# Strain derivatives for LAPW stress and pressure

**Conventions.** A symmetric strain $\varepsilon$, measured from the current cell of volume $\Omega$, multiplies the lattice vectors and the atomic position $\boldsymbol\tau$ by $1+\varepsilon$. The derivative $D_{\alpha\beta}=\partial/\partial\varepsilon_{\alpha\beta}$ is symmetrised and taken at $\varepsilon=0$. The cell holds one muffin-tin (MT) sphere of fixed radius $R$, which does not touch its periodic images. The potential is spherical inside the sphere, moves rigidly with it and vanishes outside. The linearised augmented plane waves (LAPW) carry the labels $\mathbf K=\mathbf k+\mathbf G$. The fractional coordinates of $\mathbf k$ and the list of integer triples that specify the reciprocal lattice vectors $\mathbf G$ stay fixed.

## 1. Beside "the phases drop out"

**Problem.** Find how $\Omega$, $\mathbf K$, its length $K\neq0$, its direction $\mathbf n=\mathbf K/K$ and the phase $\mathbf K\cdot\boldsymbol\tau$ change.

**Solution.** To first order, $\det(1+\varepsilon)=1+\operatorname{tr}\varepsilon$. The reciprocal basis keeps its scalar products with the direct basis, so $\mathbf K\to(1+\varepsilon)^{-1}\mathbf K$, which is $(1-\varepsilon)\mathbf K$ to first order. Hence

$$D_{\alpha\beta}\Omega=\delta_{\alpha\beta}\Omega,\qquad D_{\alpha\beta}K_\gamma=-\tfrac12(\delta_{\alpha\gamma}K_\beta+\delta_{\beta\gamma}K_\alpha),\qquad D_{\alpha\beta}K=-Kn_\alpha n_\beta. \tag{1}$$

The quotient rule gives

$$D_{\alpha\beta}n_\gamma=-\tfrac12(\delta_{\alpha\gamma}n_\beta+\delta_{\beta\gamma}n_\alpha)+n_\alpha n_\beta n_\gamma. \tag{2}$$

The trace of (2) over $\alpha=\beta$ vanishes: a uniform dilation turns no vector. In $\mathbf K\cdot\boldsymbol\tau$ and $\mathbf G\cdot\boldsymbol\tau$ the symmetric matrices $(1+\varepsilon)^{-1}$ and $1+\varepsilon$ cancel, so these phases are invariant.

## 2. Beside the step function: where $j_2$ comes from

**Problem.** Differentiate $\Theta_{\rm MT}(\mathbf G)=\Omega^{-1}\int_{\rm MT}e^{-i\mathbf G\cdot\mathbf r}\,d^3r$.

**Solution.** Put $w=4\pi R^3/\Omega$. The angular integral leaves the spherical Bessel function $j_0$, and the radial integral gives

$$\Theta_{\rm MT}=\frac{4\pi}{\Omega}e^{-i\mathbf G\cdot\boldsymbol\tau}\int_0^Rr^2j_0(Gr)\,dr=w\,e^{-i\mathbf G\cdot\boldsymbol\tau}\,\frac{j_1(GR)}{GR}.$$

The factor $1/\Omega$ contributes $-\delta_{\alpha\beta}\Theta_{\rm MT}$. With $y=GR$, the identity $(j_1/y)'=-j_2/y$ meets $D_{\alpha\beta}y=-yG_\alpha G_\beta/G^2$, and the two minus signs cancel:

$$D_{\alpha\beta}\Theta_{\rm MT}=-\delta_{\alpha\beta}\Theta_{\rm MT}+\frac{4\pi R^3}{\Omega}e^{-i\mathbf G\cdot\boldsymbol\tau}j_2(GR)\frac{G_\alpha G_\beta}{G^2}. \tag{3}$$

At $\mathbf G=0$, $\Theta_{\rm MT}=w/3$ and the second term is absent. The interstitial function $\Theta_{\rm I}=\delta_{\mathbf G0}-\Theta_{\rm MT}$ has the opposite derivative.

Since $j_0+j_2=3j_1/y$, the trace of (3) is $-we^{-i\mathbf G\cdot\boldsymbol\tau}j_0(GR)=-R\,\partial_R\Theta_{\rm MT}$. Dilating the cell around a fixed sphere thus changes $\Theta_{\rm MT}$ as shrinking the sphere in a fixed cell does.

Equation (3) splits the derivative of $\Theta_{\rm MT}$ into a volume term and a $j_2$ term, which are plotted against $GR$ in units of $w$, for $\boldsymbol\tau=0$ and a stretch along $\mathbf G$, together with the trace $-j_0(GR)$. A stretch perpendicular to $\mathbf G$ gives the volume term alone, which starts from $-1/3$ and is the only term left at $\mathbf G=0$. At large $GR$ its oscillations fall as $(GR)^{-2}$ and those of the $j_2$ term only as $(GR)^{-1}$, so the trace approaches the $j_2$ term.

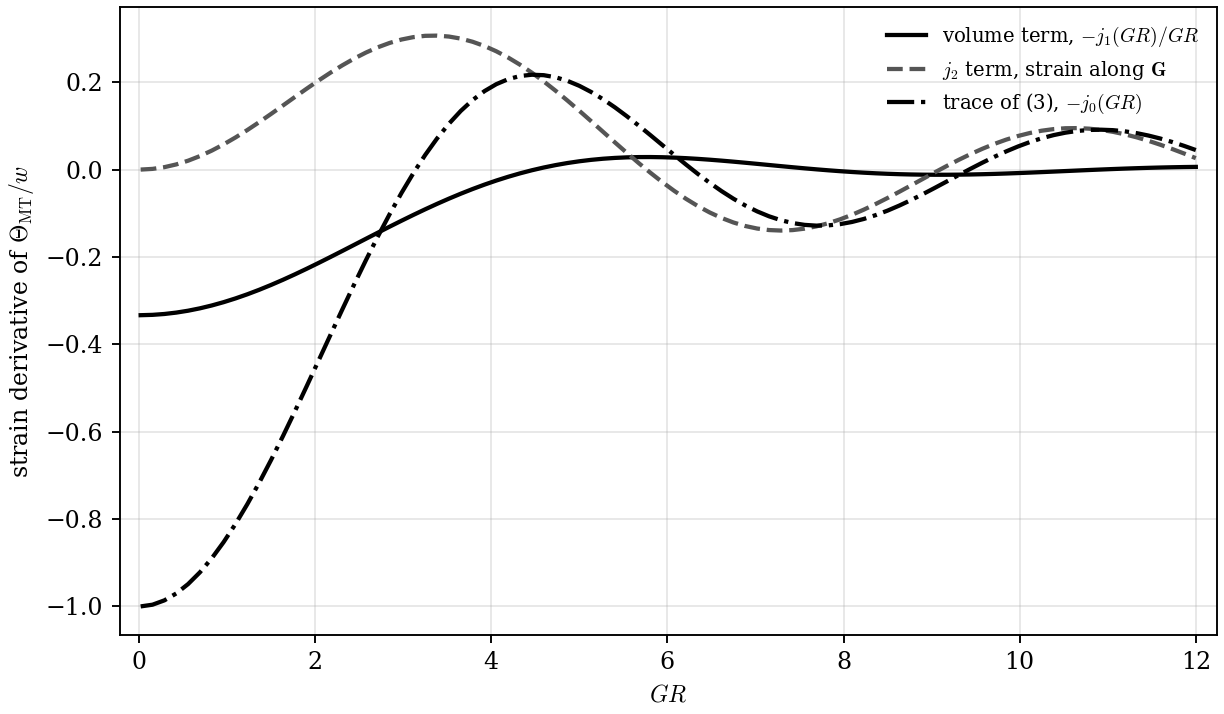

## 3. Beside the matching: three ways for $A$ and $B$ to change

**Problem.** A basis function equals $\Omega^{-1/2}e^{i\mathbf K\cdot\mathbf r}$ outside the sphere and $\sum_{lm}(A_{lm}u_l+B_{lm}\dot u_l)Y_{lm}$ inside, with $l\le l_{\max}$. Here $u_l(r)$ is the real regular radial solution at a fixed linearisation energy, $\dot u_l$ is its energy derivative, and the $Y_{lm}$ are orthonormal. Differentiate $C_{lm}=(A_{lm},B_{lm})^{\mathsf T}$.

**Solution.** Expand the plane wave about $\boldsymbol\tau$ by Rayleigh's formula, and match value and slope at $R$. With $\xi=KR$ as the argument of $j_l$,

$$C_{lm}=\frac{4\pi i^l}{\sqrt\Omega}e^{i\mathbf K\cdot\boldsymbol\tau}Y_{lm}^*(\mathbf n)\,M_l^{-1}\begin{pmatrix}j_l\\ \xi j_l'\end{pmatrix},\qquad M_l=\begin{pmatrix}u_l&\dot u_l\\ Ru_l'&R\dot u_l'\end{pmatrix}_{r=R}.$$

Green's identity for $u_l$ and $\dot u_l$ gives $\det M_l=-(2m_e/\hbar^2R)\int_0^Ru_l^2r^2dr\neq0$, so the inverse exists. By the premises, $M_l$ does not depend on strain.

That leaves $\Omega^{-1/2}$, the length $K$ and the direction $\mathbf n$. Bessel's equation gives $\xi(\xi j_l')'=[l(l+1)-\xi^2]j_l-\xi j_l'$, and therefore

$$\begin{aligned}D_{\alpha\beta}C_{lm}={}&-\tfrac12\delta_{\alpha\beta}C_{lm}+\frac{4\pi i^l}{\sqrt\Omega}e^{i\mathbf K\cdot\boldsymbol\tau}M_l^{-1}\\&\times\left[-n_\alpha n_\beta Y_{lm}^*\begin{pmatrix}\xi j_l'\\ [l(l+1)-\xi^2]j_l-\xi j_l'\end{pmatrix}+D_{\alpha\beta}Y_{lm}^*\begin{pmatrix}j_l\\ \xi j_l'\end{pmatrix}\right],\end{aligned} \tag{4}$$

where, by (1),

$$D_{\alpha\beta}Y_{lm}^*=-\tfrac12\left(K_\alpha\frac{\partial}{\partial K_\beta}+K_\beta\frac{\partial}{\partial K_\alpha}\right)Y_{lm}^*(\mathbf K/K).$$

The three terms of (4) are the volume, length and direction terms.

## 4. Beside "the eigenvector need not be differentiated"

**Problem.** Let the energy per cell be $E=\sum_\nu f_\nu\lambda_\nu$, with fixed weights $f_\nu$ and non-degenerate levels that solve $Hv=\lambda Sv$, $v^\dagger Sv=1$. Find the stress and the pressure.

**Solution.** Write the kinetic energy in the gradient form $(\hbar^2/2m_e)\int\nabla\phi_i^*\cdot\nabla\phi_j$, separately in each region. With $\Theta_{\rm I}$ taken at $\mathbf K_i-\mathbf K_j$,

$$S_{ij}=\Theta_{\rm I}+\sum_{lm}C_{lm,i}^\dagger\,\mathsf s_l\,C_{lm,j},\qquad H_{ij}=\frac{\hbar^2}{2m_e}\mathbf K_i\cdot\mathbf K_j\,\Theta_{\rm I}+\sum_{lm}C_{lm,i}^\dagger\,\mathsf h_l\,C_{lm,j}. \tag{5}$$

The $2\times2$ matrices $\mathsf s_l$ and $\mathsf h_l$ hold the sphere integrals of $u_l$ and $\dot u_l$ and do not depend on strain. The product rule therefore needs (3), (4) and

$$D_{\alpha\beta}(\mathbf K_i\cdot\mathbf K_j)=-(K_{i\alpha}K_{j\beta}+K_{i\beta}K_{j\alpha}). \tag{6}$$

In the derivative of $\lambda=v^\dagger Hv/v^\dagger Sv$, the change of $v$ multiplies $(H-\lambda S)v=0$ or its adjoint and drops out. The change of $S$ remains. With tensile stress counted positive,

$$\sigma_{\alpha\beta}\equiv\frac{D_{\alpha\beta}E}{\Omega}=\frac1\Omega\sum_\nu f_\nu\,v_\nu^\dagger\left(D_{\alpha\beta}H-\lambda_\nu D_{\alpha\beta}S\right)v_\nu. \tag{7}$$

A small dilation $\varepsilon_{\alpha\beta}=\eta\,\delta_{\alpha\beta}$ gives $dE=\eta\,\Omega\operatorname{tr}\sigma$ and $d\Omega=3\eta\,\Omega$, so

$$P=-\frac{dE}{d\Omega}=-\tfrac13\operatorname{tr}\sigma. \tag{8}$$

## 5. Beside the Bain path: which stress drives it

**Problem.** A body-centred tetragonal lattice has $a=a_0e^{-t/2}$, $c=a_0e^{t}$ and the constant volume $\Omega=a_0^3/2$ per atom. Express $dE/dt$ through the stress, and find the radii $R$ that fit along the whole path from bcc to fcc.

**Solution.** Here $t=\tfrac23\ln(c/a)$, and $t=0$ is bcc. At $c/a=\sqrt2$, or $t=\tfrac13\ln2$, the cell spanned by the two base diagonals and the $c$ axis is a face-centred cube.

A step $dt$ strains the current cell by $\operatorname{diag}(-\tfrac12,-\tfrac12,1)\,dt$. Tetragonal symmetry gives $\sigma_{xx}=\sigma_{yy}$, so

$$\frac{dE}{dt}=\Omega\,\Delta\sigma,\qquad\Delta\sigma=\sigma_{zz}-\sigma_{xx}. \tag{9}$$

This strain is traceless, so the $\delta_{\alpha\beta}$ terms of (3) and (4) do not enter $\Delta\sigma$. If $E$ has the cubic symmetry of the two end lattices, the stress is isotropic there and $E$ is stationary at both ends.

The squared distance from corner to centre, $a_0^2(e^{-t}/2+e^{2t}/4)$, grows for $t>0$. The edge $a$ falls to $2^{-1/6}a_0$, which exceeds $\sqrt3a_0/2$. Any $R<\sqrt3a_0/4$ therefore fits.

## 6. Beside the sum of terms: one model level on the path

**Problem.** Take a model lattice with the assumed parameters $a_0$ = 2.9 Å, $R$ = 1.2 Å (below the limit of 1.26 Å), a constant sphere potential $V_0$ = −5 eV and $l_{\max}=4$. Put $\boldsymbol\tau=0$ and set each linearisation energy to $V_0$. Use the four waves $\mathbf K=\pi(\pm1/a,\pm1/a,\pm1/c)$ with an even number of minus signs, which differ by reciprocal lattice vectors. Find $P$ and $\Delta\sigma$ for one electron per cell in their symmetric combination.

**Solution.** With $\rho=r/R$, the radial equation gives $u_l\propto\rho^l$. Since $\nabla^2(r^{l+2}Y_{lm})=(4l+6)r^lY_{lm}$, the pair $u_l,\dot u_l$ spans the same space as $\rho^l,\rho^{l+2}$. Matching $p_l\rho^l+q_l\rho^{l+2}$ to $j_l(\xi\rho)$ gives

$$q_l=-\tfrac12\xi j_{l+1},\qquad p_l=j_l-q_l.$$

The length term of (4) becomes $\xi\partial_\xi q_l=\tfrac12\xi[(l+1)j_{l+1}-\xi j_l]$ and $\xi\partial_\xi p_l=\xi j_l'-\xi\partial_\xi q_l$. The radial norm and gradient integrals are

$$N_l=\frac{p_l^2}{2l+3}+\frac{2p_lq_l}{2l+5}+\frac{q_l^2}{2l+7},\qquad T_l=lp_l^2+2lp_lq_l+\frac{2l^2+5l+4}{2l+5}q_l^2.$$

All four waves have the same $\xi$. With $\mu_{ij}=\mathbf n_i\cdot\mathbf n_j$, $E_R=\hbar^2/2m_eR^2$ and the Legendre polynomials $P_l$, the addition theorem turns (5) into

$$S_{ij}=\Theta_{\rm I}+w\sum_l(2l+1)P_l(\mu_{ij})N_l,$$

$$H_{ij}=E_R\xi^2\mu_{ij}\Theta_{\rm I}+w\sum_l(2l+1)P_l(\mu_{ij})(E_RT_l+V_0N_l).$$

The direction term now acts through the argument of $P_l$. By (2),

$$D_{\alpha\beta}\mu_{ij}=-(n_{i\alpha}n_{j\beta}+n_{i\beta}n_{j\alpha})+\mu_{ij}(n_{i\alpha}n_{i\beta}+n_{j\alpha}n_{j\beta}).$$

With $\zeta=n_z^2=1/(1+2c^2/a^2)$, each row holds the cosines $1$, $2\zeta-1$, $-\zeta$, $-\zeta$, and $|\mathbf K_i-\mathbf K_j|R=\xi\sqrt{2-2\mu_{ij}}$.

Twofold rotations about the axes permute the four waves, also after a diagonal strain. The rows of each matrix therefore have equal sums, $v\propto(1,1,1,1)$ is an eigenvector, and (7) reduces to

$$\lambda=\frac{\sum_jH_{1j}}{\sum_jS_{1j}},\qquad\sigma_{\alpha\alpha}=\frac{\sum_j(D_{\alpha\alpha}H_{1j}-\lambda D_{\alpha\alpha}S_{1j})}{\Omega\sum_jS_{1j}}\quad(\text{no sum over }\alpha).$$

The model level lies at 9.23 eV for bcc and at 9.48 eV for $c/a$ = 1.2. At bcc, $\Delta\sigma=0$. The other results of the model are, in GPa:

| Term | $P$, bcc | $P$, $c/a$ = 1.2 | $\Delta\sigma$, $c/a$ = 1.2 |
|---|---|---|---|
| Volume terms of (3) and (4) | -62.7 | -62.1 | 0 |
| $j_2$ term of (3) | -109.4 | -110.8 | -37.0 |
| Interstitial factor (6) | 67.3 | 67.1 | 12.6 |
| Length term of (4) | 203.8 | 206.9 | 70.4 |
| Direction term of (4) | 0 | 0 | 5.6 |
| Sum | 99.0 | 101.1 | 51.6 |

The sums agree with central differences of $\lambda$ under dilation and along $t$. The two checks complement each other: the pressure contains no direction term, and $\Delta\sigma$ contains no volume term.

## 7. Beside the bcc end of the Bain path of Fe

**Problem.** Let $E$ now be a smooth energy of Fe with cubic symmetry at both ends of the path. Take bcc as stress-free, with second strain derivatives of $E/\Omega$ equal to the compiled elastic constants $C_{11}$ = 232.2 GPa and $C_{12}$ = 135.6 GPa (room temperature; listed by Sha, 2006). Find the stress and the energy at $c/a$ = 1.02 to leading order in $t$. What follows for the rest of the path?

**Solution.** Hooke's law for the strain $\operatorname{diag}(-t/2,-t/2,t)$ gives

$$\sigma_{zz}=(C_{11}-C_{12})\,t,\qquad\sigma_{xx}=\sigma_{yy}=-\tfrac12(C_{11}-C_{12})\,t.$$

By (8) the pressure vanishes to first order in $t$. Subtracting the components and integrating (9) gives

$$\Delta\sigma=(C_{11}-C_{12})\ln\frac ca,\qquad\frac{E(t)-E(0)}{\Omega}=\tfrac34(C_{11}-C_{12})\,t^2.$$

At $t$ = 0.0132 the stresses are $\sigma_{zz}$ = 1.28 GPa and $\sigma_{xx}$ = −0.638 GPa, so $\Delta\sigma$ = 1.91 GPa. The stored energy density is 1.26 × 10⁷ J/m³.

Because $C_{11}>C_{12}$, $\Delta\sigma$ leaves zero at bcc with a positive slope, and cubic symmetry returns it to zero at fcc. It therefore has a positive maximum between the two, at which $d^2E/dt^2=0$ by (9).